# The Breit factor in the hyperfine splitting of a hydrogen-like ion

The magnetic moment of a nucleus splits an $s$ level of a one-electron ion into two hyperfine levels. Calculated with Schrödinger wave functions, their separation is the Fermi splitting. Calculated with Dirac wave functions, it is the Fermi splitting multiplied by a number that depends on the state and on the nuclear charge. This number is the Breit factor. We reduce the splitting to one radial integral, evaluate that integral in the nonrelativistic limit and for the Dirac $1s$ and $2s$ states, and take the ratios.

## 1. Premises and conventions

We use SI units. The electron has mass $m$ and charge $-e$, with $e>0$. The fine-structure constant is $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, and angular momenta are measured in units of $\hbar$. Three abbreviations recur:

$$\zeta=Z\alpha,\qquad \ell=\frac{\hbar}{mc},\qquad a_0=\frac{\ell}{\alpha}.$$

Here $Z$ is the nuclear charge number, $\zeta$ measures the strength of the Coulomb binding, $\ell$ is the reduced Compton wavelength and $a_0$ is the Bohr radius. The Bohr magneton is $\mu_B=e\hbar/2m$, and the nuclear magneton is $\mu_N=e\hbar/2m_p$, with $m_p$ the proton mass.

The derivation rests on five premises.

1. The nucleus is a point charge $Ze$ fixed at the origin, with $0<\zeta<1$. The potential energy of the electron is $V(r)=-\zeta\hbar c/r$.
2. The nucleus has spin $I\ge 1/2$ and carries a point magnetic dipole $\boldsymbol\mu=g_I\mu_N\mathbf I$. We take $g_I>0$ and call $\mu=g_I\mu_N I$ the nuclear moment.
3. A single electron obeys the Dirac equation in these static fields. The model contains no radiation field and no anomalous magnetic moment of the electron.
4. The dipole is treated in first-order perturbation theory.
5. An admissible bound state is normalisable and has a finite mean potential energy.

The Dirac wave function has four components, which we group into an upper and a lower two-component spinor. In a vector potential $\mathbf A$ the Hamiltonian is

$$H=c\,\boldsymbol\alpha\cdot(\mathbf p+e\mathbf A)+\beta mc^2+V,\qquad 
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\quad 
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}. \tag{1}$$

Each entry is a $2\times2$ block, $\boldsymbol\sigma$ is the vector of Pauli matrices and $\mathbf p=-i\hbar\nabla$. The bold matrix vector $\boldsymbol\alpha$ is distinct from the constant $\alpha$. The eigenvalue $E$ includes the rest energy $mc^2$.

Two mathematical tools are needed. The first is the Pauli product rule for ordinary vectors $\mathbf a$ and $\mathbf b$:

$$(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\,\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b). \tag{2}$$

With the radial unit vector $\hat{\mathbf r}$ we define $\sigma_r=\boldsymbol\sigma\cdot\hat{\mathbf r}$, and (2) gives $\sigma_r^2=1$. The second tool is Euler's integral with its recurrence:

$$\int_0^\infty\rho^{s-1}e^{-\rho}\,d\rho=\Gamma(s),\qquad \Gamma(s+1)=s\,\Gamma(s),\qquad s>0. \tag{3}$$

## 2. The hyperfine operator

The vector potential of the point dipole is

$$\mathbf A=\frac{\mu_0}{4\pi}\,\frac{\boldsymbol\mu\times\mathbf r}{r^3}.$$

The Hamiltonian (1) is linear in $\mathbf A$, so the whole perturbation is $H'=ec\,\boldsymbol\alpha\cdot\mathbf A$. The nuclear operator $\boldsymbol\mu$ commutes with the electron operators. We may therefore permute the triple product cyclically, $\boldsymbol\alpha\cdot(\boldsymbol\mu\times\mathbf r)=\boldsymbol\mu\cdot(\mathbf r\times\boldsymbol\alpha)$, and obtain

$$H'=\frac{\mu_0ec}{4\pi}\,\boldsymbol\mu\cdot\mathbf T,\qquad \mathbf T=\frac{\mathbf r\times\boldsymbol\alpha}{r^3}. \tag{4}$$

The operator $\mathbf T$ acts on the electron, and two of its properties shape the calculation. It is off-diagonal in the blocks of (1), so its matrix elements contain products of an upper and a lower spinor. It also scales as $1/r^2$, so it gives a large weight to the region near the nucleus.

## 3. Radial equations for an s state

The unperturbed states solve (1) with $\mathbf A=0$. For an $s$ state we write

$$\psi_\chi=\frac{1}{\sqrt{4\pi}}\begin{pmatrix}g(r)\,\chi\\ i f(r)\,\sigma_r\chi\end{pmatrix},\qquad \int_0^\infty(g^2+f^2)\,r^2\,dr=1, \tag{5}$$

where $\chi$ is a constant two-component spinor of unit length and the radial functions $g$ and $f$ are real. The factor $+i$ fixes the sign convention for $f$. The matrix $\sigma_r$ is unchanged by a joint rotation of space and spin, so $\psi_\chi$ rotates in the same way as $\chi$. The state therefore has total angular momentum $j=1/2$, and the electron angular momentum $\mathbf J$ acts on $\chi$ as $\boldsymbol\sigma/2$.

To insert (5) into the Dirac equation we need two derivatives:

$$\boldsymbol\sigma\cdot\nabla\,(g\chi)=g'\,\sigma_r\chi,\qquad 
\boldsymbol\sigma\cdot\nabla\,(f\sigma_r\chi)=\Big(f'+\frac{2f}{r}\Big)\chi .$$

The first follows from $\nabla g=g'\hat{\mathbf r}$. For the second, write $f\sigma_r=(f/r)\,\boldsymbol\sigma\cdot\mathbf r$ and use $(\boldsymbol\sigma\cdot\nabla)(\boldsymbol\sigma\cdot\mathbf r)=3$. The product rule then gives $r(f/r)'+3f/r=f'+2f/r$.

In $H\psi_\chi=E\psi_\chi$, every term of the lower row is now proportional to $\sigma_r\chi$ and every term of the upper row to $\chi$. Cancelling these spinors leaves

$$\hbar c\,g'=-(E-V+mc^2)\,f,\qquad 
\hbar c\Big(f'+\frac{2f}{r}\Big)=(E-V-mc^2)\,g. \tag{6}$$

We remove the units with $x=r/\ell$ and $\varepsilon=E/mc^2$, so that $V/mc^2=-\zeta/x$. For the functions $P=xg$ and $Q=xf$, equations (6) become

$$\frac{dP}{dx}-\frac{P}{x}=-\Big(1+\varepsilon+\frac{\zeta}{x}\Big)Q,\qquad 
\frac{dQ}{dx}+\frac{Q}{x}=\Big(\varepsilon-1+\frac{\zeta}{x}\Big)P. \tag{7}$$

## 4. The splitting as one radial integral

### The angular part

Take two states of the form (5) with the same radial functions and with spinors $\chi'$ and $\chi$. In the matrix element of $\mathbf T$, one term joins the upper spinor on the left to the lower spinor on the right and carries the factor $+i$. The other joins the lower spinor on the left to the upper spinor on the right and carries $-i$ from complex conjugation. Together they form a commutator:

$$\psi_{\chi'}^\dagger\,\mathbf T\,\psi_\chi=\frac{gf}{4\pi r^2}\;\chi'^\dagger\, i\big[\hat{\mathbf r}\times\boldsymbol\sigma,\ \sigma_r\big]\,\chi .$$

To evaluate it, project on a constant vector $\mathbf b$ and use $\mathbf b\cdot(\hat{\mathbf r}\times\boldsymbol\sigma)=\boldsymbol\sigma\cdot(\mathbf b\times\hat{\mathbf r})$. Rule (2) gives

$$\big[\boldsymbol\sigma\cdot(\mathbf b\times\hat{\mathbf r}),\ \sigma_r\big]
=2i\,\boldsymbol\sigma\cdot\big((\mathbf b\times\hat{\mathbf r})\times\hat{\mathbf r}\big)
=2i\big[(\mathbf b\cdot\hat{\mathbf r})\,\sigma_r-\mathbf b\cdot\boldsymbol\sigma\big].$$

Since $\mathbf b$ is arbitrary,

$$i\big[\hat{\mathbf r}\times\boldsymbol\sigma,\ \sigma_r\big]=2\,(\boldsymbol\sigma-\hat{\mathbf r}\,\sigma_r).$$

The average of $\hat r_i\hat r_j$ over directions is $\delta_{ij}/3$, so the right side averages to $2(1-\tfrac13)\boldsymbol\sigma=\tfrac43\boldsymbol\sigma$. The volume element $r^2\,dr\,d\Omega$ cancels the factor $1/r^2$, and the solid angle cancels the $4\pi$. Hence

$$\langle\psi_{\chi'}|\mathbf T|\psi_\chi\rangle=\frac43\,\chi'^\dagger\boldsymbol\sigma\chi\int_0^\infty gf\,dr .$$

In the scaled variables the radial integral equals $K/\ell^2$, where

$$K=\frac{\displaystyle\int_0^\infty PQ\,x^{-2}\,dx}{\displaystyle\int_0^\infty(P^2+Q^2)\,dx}. \tag{8}$$

The denominator takes care of the normalisation, so from here on $P$ and $Q$ may be multiplied by any common constant. Replacing $\boldsymbol\sigma$ by $2\mathbf J$, we find that within the level $\mathbf T$ acts as $\frac{8}{3}\,(K/\ell^2)\,\mathbf J$.

### The two hyperfine levels

First-order theory requires us to diagonalise $H'$ among all states of the same unperturbed energy. The Dirac levels of a point charge are fixed by the principal quantum number $n$ and by $j$, so for $n\ge2$ the level $ns_{1/2}$ coincides with $np_{1/2}$. These two have opposite parity. The operator $\mathbf T$ is even, because $\mathbf r$ and $\boldsymbol\alpha$ both change sign under the parity operation. It therefore does not connect them, and the $s$ level can be treated by itself.

Equation (4) then reduces to

$$H'=A_{\rm hf}\,\mathbf I\cdot\mathbf J,\qquad 
A_{\rm hf}=\frac{\mu_0ec}{4\pi}\,g_I\mu_N\,\frac{8}{3}\,\frac{K}{\ell^2}. \tag{9}$$

Introduce the total angular momentum $\mathbf F=\mathbf I+\mathbf J$, whose quantum number is $F=I\pm\tfrac12$. Squaring $\mathbf F$ gives

$$\mathbf I\cdot\mathbf J=\tfrac12\big[F(F+1)-I(I+1)-\tfrac34\big].$$

This equals $I/2$ for $F=I+\tfrac12$ and $-(I+1)/2$ for $F=I-\tfrac12$. The two levels are thus separated by $\Delta E=A_{\rm hf}(I+\tfrac12)$. With $\mu_0e^2/4\pi=\alpha\hbar/c$ and the definitions of $\mu_N$ and $\ell$, the constants in (9) combine to

$$\Delta E=\frac43\,\alpha\,g_I\,\frac{m}{m_p}\,mc^2\,\Big(I+\frac12\Big)\,K. \tag{10}$$

All dependence on the electron's wave function is now contained in the pure number $K$.

## 5. The nonrelativistic reference: the Fermi splitting

The nonrelativistic limit is defined by three replacements. In the first of equations (6), $E-V+mc^2$ becomes $2mc^2$. In the normalisation, $f^2$ is dropped. The function $g/\sqrt{4\pi}$ becomes the Schrödinger wave function $\phi_n$ of the $ns$ state.

The first replacement gives $f=-(\ell/2)\,g'$. The product $gf$ is then a total derivative, and its integral is fixed by the value at the origin:

$$\int_0^\infty gf\,dr=-\frac{\ell}{4}\int_0^\infty\frac{d(g^2)}{dr}\,dr=\frac{\ell}{4}\,g(0)^2=\pi\ell\,|\phi_n(0)|^2 .$$

The hydrogenic Schrödinger functions have $|\phi_n(0)|^2=Z^3/(\pi n^3a_0^3)$. Marking the limit by a superscript $(0)$ and using $\ell/a_0=\alpha$, we get

$$K^{(0)}=\pi\ell^3|\phi_n(0)|^2=\frac{\zeta^3}{n^3}. \tag{11}$$

Because $ec=2\mu_B/\ell$, equation (9) becomes Fermi's contact formula, $A_{\rm hf}^{(0)}=\tfrac43\mu_0\,g_I\mu_N\mu_B\,|\phi_n(0)|^2$. The Fermi splitting is

$$\Delta E^{(0)}_{ns}=\frac43\,\frac{\alpha\,\zeta^3}{n^3}\,g_I\,\frac{m}{m_p}\,mc^2\,\Big(I+\frac12\Big). \tag{12}$$

We define the Breit factor $B_{ns}$ by

$$\Delta E_{ns}=B_{ns}\,\Delta E^{(0)}_{ns},\qquad B_{ns}=\frac{K}{K^{(0)}}=\frac{n^3K}{\zeta^3}. \tag{13}$$

The nuclear spin and moment cancel from this ratio. What remains is to solve (7) and evaluate (8).

## 6. The 1s state

### The wave function

We try a solution without nodes, in which both radial functions have the same shape:

$$P=x^\gamma e^{-kx},\qquad Q=qP .$$

The constants $\gamma$, $k$, $q$ and the energy $\varepsilon$ are to be found. After substitution in (7) and division by $P$, each equation contains terms in $1/x$ and constant terms, and the two kinds must balance separately. The terms in $1/x$ give

$$\gamma-1=-\zeta q,\qquad (\gamma+1)\,q=\zeta. \tag{14}$$

Eliminating $q$ yields $\gamma^2=1-\zeta^2$. The mean potential energy contains the integral of $x^{2\gamma-1}$ near the origin, which is finite when $\gamma>0$. Premise 5 therefore selects the positive root:

$$\gamma=\sqrt{1-\zeta^2},\qquad q=\frac{\zeta}{1+\gamma},\qquad q^2=\frac{1-\gamma}{1+\gamma}. \tag{15}$$

The constant terms give $k=(1+\varepsilon)q$ and $kq=1-\varepsilon$. Together they require $q^2=(1-\varepsilon)/(1+\varepsilon)$. Comparison with (15) shows that $\varepsilon=\gamma$, and then $k=\zeta$.

For small $\zeta$ the energy is $mc^2(1-\zeta^2/2+\dots)$, which is the rest energy less the Schrödinger ground-state binding energy. The exponential $e^{-\zeta x}=e^{-Zr/a_0}$ is that of the Schrödinger ground state. This identifies the solution as $1s$.

### The integral

With $Q=qP$, equation (8) factorises into a constant and a mean value over the radial probability density:

$$K_{1s}=\frac{q}{1+q^2}\,\langle x^{-2}\rangle,\qquad 
\langle x^{-2}\rangle=\frac{\int_0^\infty x^{2\gamma-2}e^{-2\zeta x}\,dx}{\int_0^\infty x^{2\gamma}e^{-2\zeta x}\,dx}.$$

From (15), $1+q^2=2/(1+\gamma)$, so the constant is $\zeta/2$. For the mean value, substitute $\rho=2\zeta x$ and apply (3). The numerator requires $2\gamma-1>0$, and under that condition

$$\langle x^{-2}\rangle=(2\zeta)^2\,\frac{\Gamma(2\gamma-1)}{\Gamma(2\gamma+1)}=\frac{4\zeta^2}{2\gamma\,(2\gamma-1)} .$$

Thus $K_{1s}=\zeta^3/[\gamma(2\gamma-1)]$, and (13) with $n=1$ gives

$$\boxed{B_{1s}=\frac{1}{\gamma\,(2\gamma-1)}} \tag{16}$$

To expand this, use $\gamma=1-\zeta^2/2+O(\zeta^4)$ and $2\gamma-1=1-\zeta^2+O(\zeta^4)$. Their product is $1-\tfrac32\zeta^2+O(\zeta^4)$, so

$$B_{1s}=1+\tfrac32\,(Z\alpha)^2+O\big((Z\alpha)^4\big). \tag{17}$$

The factor tends to 1 as $\zeta\to0$, which confirms the limit taken in Section 5.

The calculation also shows where the increase comes from. The Schrödinger radial density is proportional to $x^2e^{-2\zeta x}$, for which the same integrals give $\langle x^{-2}\rangle=2\zeta^2$. Hence $B_{1s}$ is the ratio of the Dirac to the Schrödinger mean value of $1/r^2$. The two densities have the same exponential, and the whole increase is due to the change of the power from $x^2$ to $x^{2\gamma}$, which moves probability toward the nucleus.

The Dirac density per unit volume behaves as $r^{2\gamma-2}$ and is infinite at the origin. It therefore cannot be inserted in the contact formula, and the integral (8) takes the place of that formula.

## 7. The 2s state

### The wave function

To allow one node, we multiply the same form by polynomials of first degree:

$$P=x^\gamma e^{-kx}(p_0+p_1x),\qquad Q=x^\gamma e^{-kx}(q_0+q_1x),$$

with $p_0$ and $p_1$ nonzero. The constants $k>0$ and $\varepsilon$ take new values. After substitution, each of equations (7) contains the powers $x^{\gamma-1}$, $x^\gamma$ and $x^{\gamma+1}$, which gives six conditions.

The power $x^{\gamma-1}$ reproduces (14) with $q_0/p_0$ in place of $q$. So $\gamma$ is the same as before, and $q_0=qp_0$.

The power $x^{\gamma+1}$ gives $kp_1=(1+\varepsilon)q_1$ and $kq_1=(1-\varepsilon)p_1$. Writing $q_1=tp_1$, we have

$$t=\frac{k}{1+\varepsilon}=\frac{1-\varepsilon}{k},\qquad k^2=1-\varepsilon^2,\qquad t^2=\frac{1-\varepsilon}{1+\varepsilon}. \tag{18}$$

The power $x^\gamma$ gives

$$\gamma p_1-kp_0=-(1+\varepsilon)q_0-\zeta q_1,\qquad 
(\gamma+2)q_1-kq_0=(\varepsilon-1)p_0+\zeta p_1 .$$

We eliminate $q_0$ and $q_1$ and use (18) to bring these to the form

$$(\gamma+\zeta t)\,p_1=(1+\varepsilon)(t-q)\,p_0,\qquad 
\big[(\gamma+2)t-\zeta\big]\,p_1=-k\,(t-q)\,p_0. \tag{19}$$

Multiply the first equation by $t$ and add the second. The right sides cancel, because $t(1+\varepsilon)=k$, and what is left is $2(1+\gamma)\,t=\zeta(1-t^2)$. By (18), $(1-t^2)/2t=\varepsilon/k$, so the condition reads

$$(1+\gamma)\,k=\zeta\,\varepsilon .$$

It shows that $\varepsilon$ is positive. Squaring it and inserting $k^2=1-\varepsilon^2$ and $\zeta^2=(1-\gamma)(1+\gamma)$ gives $\varepsilon^2=(1+\gamma)/2$. All the constants can now be expressed through one abbreviation:

$$N=\sqrt{2(1+\gamma)},\qquad \varepsilon=\frac N2,\qquad k=\frac{\zeta}{N},\qquad q=\frac{2\zeta}{N^2},\qquad t=\frac{2\zeta}{N(N+2)}. \tag{20}$$

From $\gamma=N^2/2-1$ and $\zeta^2=N^2(4-N^2)/4$ we find $\zeta t=N(2-N)/2$, and therefore $\gamma+\zeta t=N-1$. Likewise $(1+\varepsilon)(t-q)=-2k/N$. The first of equations (19) then fixes

$$\frac{p_1}{p_0}=-\frac{2k}{N(N-1)} .$$

With $\rho=2kx$ and $q/t=(N+2)/N$, the solution is, up to a common constant,

$$P=\rho^\gamma e^{-\rho/2}(u-\rho),\qquad Q=t\,\rho^\gamma e^{-\rho/2}(v-\rho), \tag{21}$$

where $u=N(N-1)$ and $v=(N+2)(N-1)$.

For small $\zeta$ we have $N=2-\zeta^2/4+O(\zeta^4)$, so the energy is $mc^2(1-\zeta^2/8+\dots)$. In the same limit $P$ tends to $\rho\,e^{-\rho/2}(2-\rho)$ with $\rho=Zr/a_0$. These are the Schrödinger energy and radial function for $n=2$, which identifies the solution as $2s$.

### The integrals

For the numerator of (8), multiply out the two polynomials and apply (3) term by term, again for $\gamma>1/2$:

$$\int_0^\infty\rho^{2\gamma-2}e^{-\rho}(u-\rho)(v-\rho)\,d\rho
=\Gamma(2\gamma-1)\,\big[uv-(u+v)(2\gamma-1)+2\gamma(2\gamma-1)\big].$$

Here $uv=N^4-3N^2+2N$, $u+v=2(N^2-1)$ and $2\gamma=N^2-2$. The square bracket is

$$(N^4-3N^2+2N)-2(N^2-1)(N^2-3)+(N^2-2)(N^2-3)=2N .$$

For the denominator, put $s=2\gamma+1=N^2-1$. For any constant $b$, equation (3) gives

$$\int_0^\infty\rho^{2\gamma}e^{-\rho}(b-\rho)^2\,d\rho=\Gamma(s)\big[b^2-2bs+s(s+1)\big]=\Gamma(s)\big[(b-s)^2+s\big].$$

Since $u-s=-(N-1)$ and $v-s=N-1$, the cases $b=u$ and $b=v$ give the same bracket, $(N-1)^2+N^2-1=2N(N-1)$.

The change of variable from $x$ to $\rho$ contributes a factor $(2k)^2$ to the ratio (8). Collecting the pieces,

$$K_{2s}=(2k)^2\,\frac{t}{1+t^2}\,\frac{2N\,\Gamma(2\gamma-1)}{2N(N-1)\,\Gamma(2\gamma+1)} .$$

By (18), $t/(1+t^2)=k/2$. The ratio of gamma functions is $1/[2\gamma(2\gamma-1)]$, as before, and $k=\zeta/N$. Hence $K_{2s}=\zeta^3/[N^3(N-1)\,\gamma(2\gamma-1)]$, and (13) with $n=2$ gives

$$\boxed{B_{2s}=\frac{8}{N^3(N-1)}\cdot\frac{1}{\gamma\,(2\gamma-1)},\qquad N=\sqrt{2(1+\gamma)}} \tag{22}$$

To order $\zeta^2$, the factor $8/N^3$ is $1+\tfrac38\zeta^2$ and the factor $1/(N-1)$ is $1+\tfrac14\zeta^2$. The remaining factor is $B_{1s}$. The three coefficients add to $\tfrac38+\tfrac14+\tfrac32=\tfrac{17}{8}$:

$$B_{2s}=1+\tfrac{17}{8}\,(Z\alpha)^2+O\big((Z\alpha)^4\big). \tag{23}$$

As $\zeta$ rises, $\gamma$ and $N$ fall from their limiting values 1 and 2. Equations (16) and (22) then show that both factors rise with nuclear charge and that $B_{2s}>B_{1s}>1$ for $1/2<\gamma<1$. The ratio of the two splittings, which is 8 in the Fermi limit, becomes

$$\frac{\Delta E_{1s}}{\Delta E_{2s}}=N^3(N-1). \tag{24}$$

This ratio is independent of the nuclear spin and moment.

## 8. The divergence at γ = 1/2

For both states the integrand $PQ/x^2$ starts as a positive constant times $x^{2\gamma-2}$. Its integral converges at the origin when $\gamma>1/2$, that is, when

$$Z\alpha<\frac{\sqrt3}{2}. \tag{25}$$

Premises 1 to 5 together with (25) are the range of validity of (16) and (22). Using $4\gamma^2-1=3-4\zeta^2$, we can write

$$B_{1s}=\frac{2\gamma+1}{\gamma\,(3-4\zeta^2)},$$

which has a simple pole at $\zeta=\sqrt3/2$. There $N=\sqrt3$, so the ratio (24) stays finite and $B_{2s}$ has a pole at the same place.

The Breit factors $B_{1s}$ and $B_{2s}$ are plotted on a logarithmic scale against $Z$, together with their expansions (17) and (23); the vertical line marks bismuth, $Z$ = 83. For light nuclei both factors are close to 1 and follow the expansions. For heavy nuclei they rise far above them, with $B_{2s}$ the larger, and steepen toward their common pole at $Z$ = 118.7, just beyond the right edge of the plot.

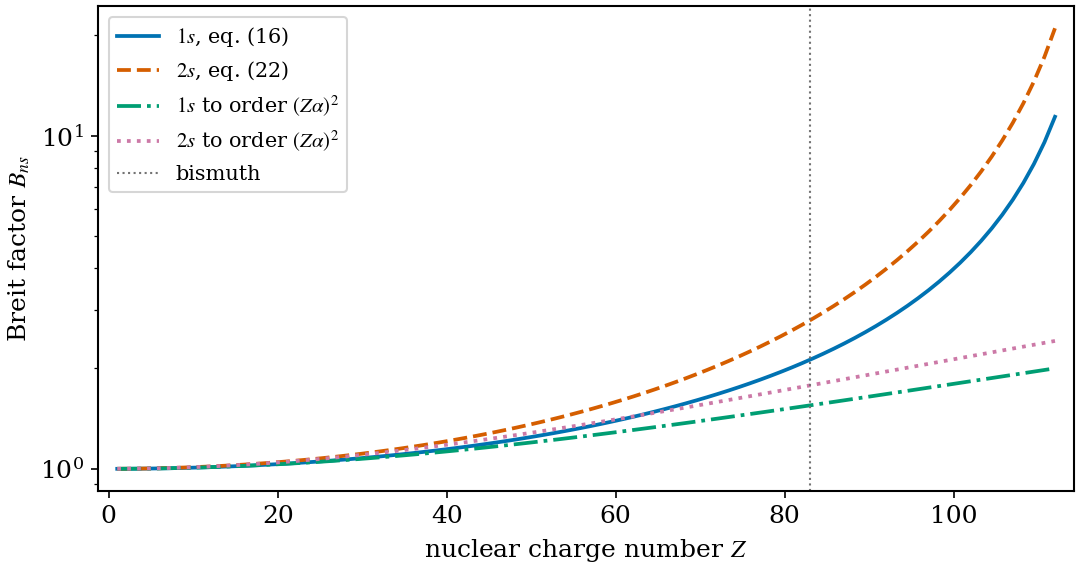

If the integral is cut off at a small $x=\delta$, it grows as $\ln(1/\delta)$ for $\gamma=1/2$ and as $\delta^{-(1-2\gamma)}$ for $\gamma<1/2$. Beyond the pole the closed formulas turn negative, but they no longer represent the integral, which is positively infinite. The unperturbed states remain admissible up to $\zeta=1$, since their norm and mean potential energy are finite for $\gamma>0$.

The divergence requires the dipole to be a point. To see this, keep the wave functions and spread the moment uniformly through a ball of radius $R$. In the vector potential, $\mathbf r/r^3$ is then replaced by its average over source points in the ball. That average has the form of the electric field of a uniformly charged ball, so by Gauss's law it is $\mathbf r/r^3$ outside and $\mathbf r/R^3$ inside. The integrand of $K$ acquires the factor $(r/R)^3$ for $r<R$. It then starts as $x^{2\gamma+1}$, which is integrable for every $\gamma>0$.

Returning to the point dipole, we can measure how strongly the $1s$ integral is concentrated near the nucleus. The share $w$ that comes from $r<R$ follows by stopping the numerator of (8) at $\rho_R=2ZR/a_0$:

$$w(R)=\frac{1}{\Gamma(2\gamma-1)}\int_0^{\rho_R}\rho^{2\gamma-2}e^{-\rho}\,d\rho. \tag{26}$$

In the Fermi limit the integrand is proportional to $e^{-\rho}$, and the share is $1-e^{-\rho_R}$. The probability of finding the Dirac electron in the same region is given by (26) with $2\gamma$ replaced by $2\gamma+2$.

## 9. Numerical illustration: a model of Bi⁸²⁺

Hydrogen-like bismuth has one electron and $Z$ = 83. We model its nucleus as a point charge and point dipole, with an assumed spin $I$ = 4.5 and an assumed moment of 4.1 nuclear magnetons. The energies and wavelengths below are those of this model.

The assumed values give $g_I$ = 0.911. The hyperfine levels have $F=4$ and $F=5$, with $F=5$ the higher, and their separation is $5A_{\rm hf}$. The electronic parameters are $\zeta$ = 0.6057, $\gamma$ = 0.7957 and $N$ = 1.895. The coupling lies below the limit $\sqrt3/2$ = 0.866, so condition (25) is met.

The table lists the Fermi splittings, the Breit factors and their products. Each wavelength is $\lambda=2\pi\hbar c/\Delta E$, that of a photon whose energy equals the splitting.

| Quantity | $1s$ | $2s$ |
|---|---|---|
| Fermi splitting, eq. (12), in eV | 2.74 | 0.343 |
| Breit factor, eqs. (16) and (22) | 2.125 | 2.790 |
| Breit factor to order $\zeta^2$, eqs. (17) and (23) | 1.550 | 1.780 |
| Dirac splitting, eq. (13), in eV | 5.82 | 0.956 |
| Wavelength from the Fermi splitting, in nm | 452 | 3619 |
| Wavelength from the Dirac splitting, in nm | 213 | 1297 |

The term in $\zeta^2$ supplies 49 % of the increase $B_{1s}-1$, and the rest comes from the higher orders contained in (16). The ratio (24) of the $1s$ to the $2s$ splitting is 6.09, against 8 in the Fermi limit.

For an assumed radius $R$ = 7 fm we have $\rho_R$ = 0.0220. The $1s$ electron is found inside this radius with a probability of 1.3 × 10⁻⁵. By (26), the same region supplies 11.6 % of the point-dipole splitting, against 2.2 % in the Fermi limit. This share of the result thus rests on applying the point-nucleus premises at distances smaller than $R$.

In this point-nucleus model of Bi⁸²⁺, the Breit factor of 2.125 more than doubles the $1s$ splitting, from 2.74 eV to 5.82 eV, and moves the line between $F=5$ and $F=4$ from 452 nm to 213 nm.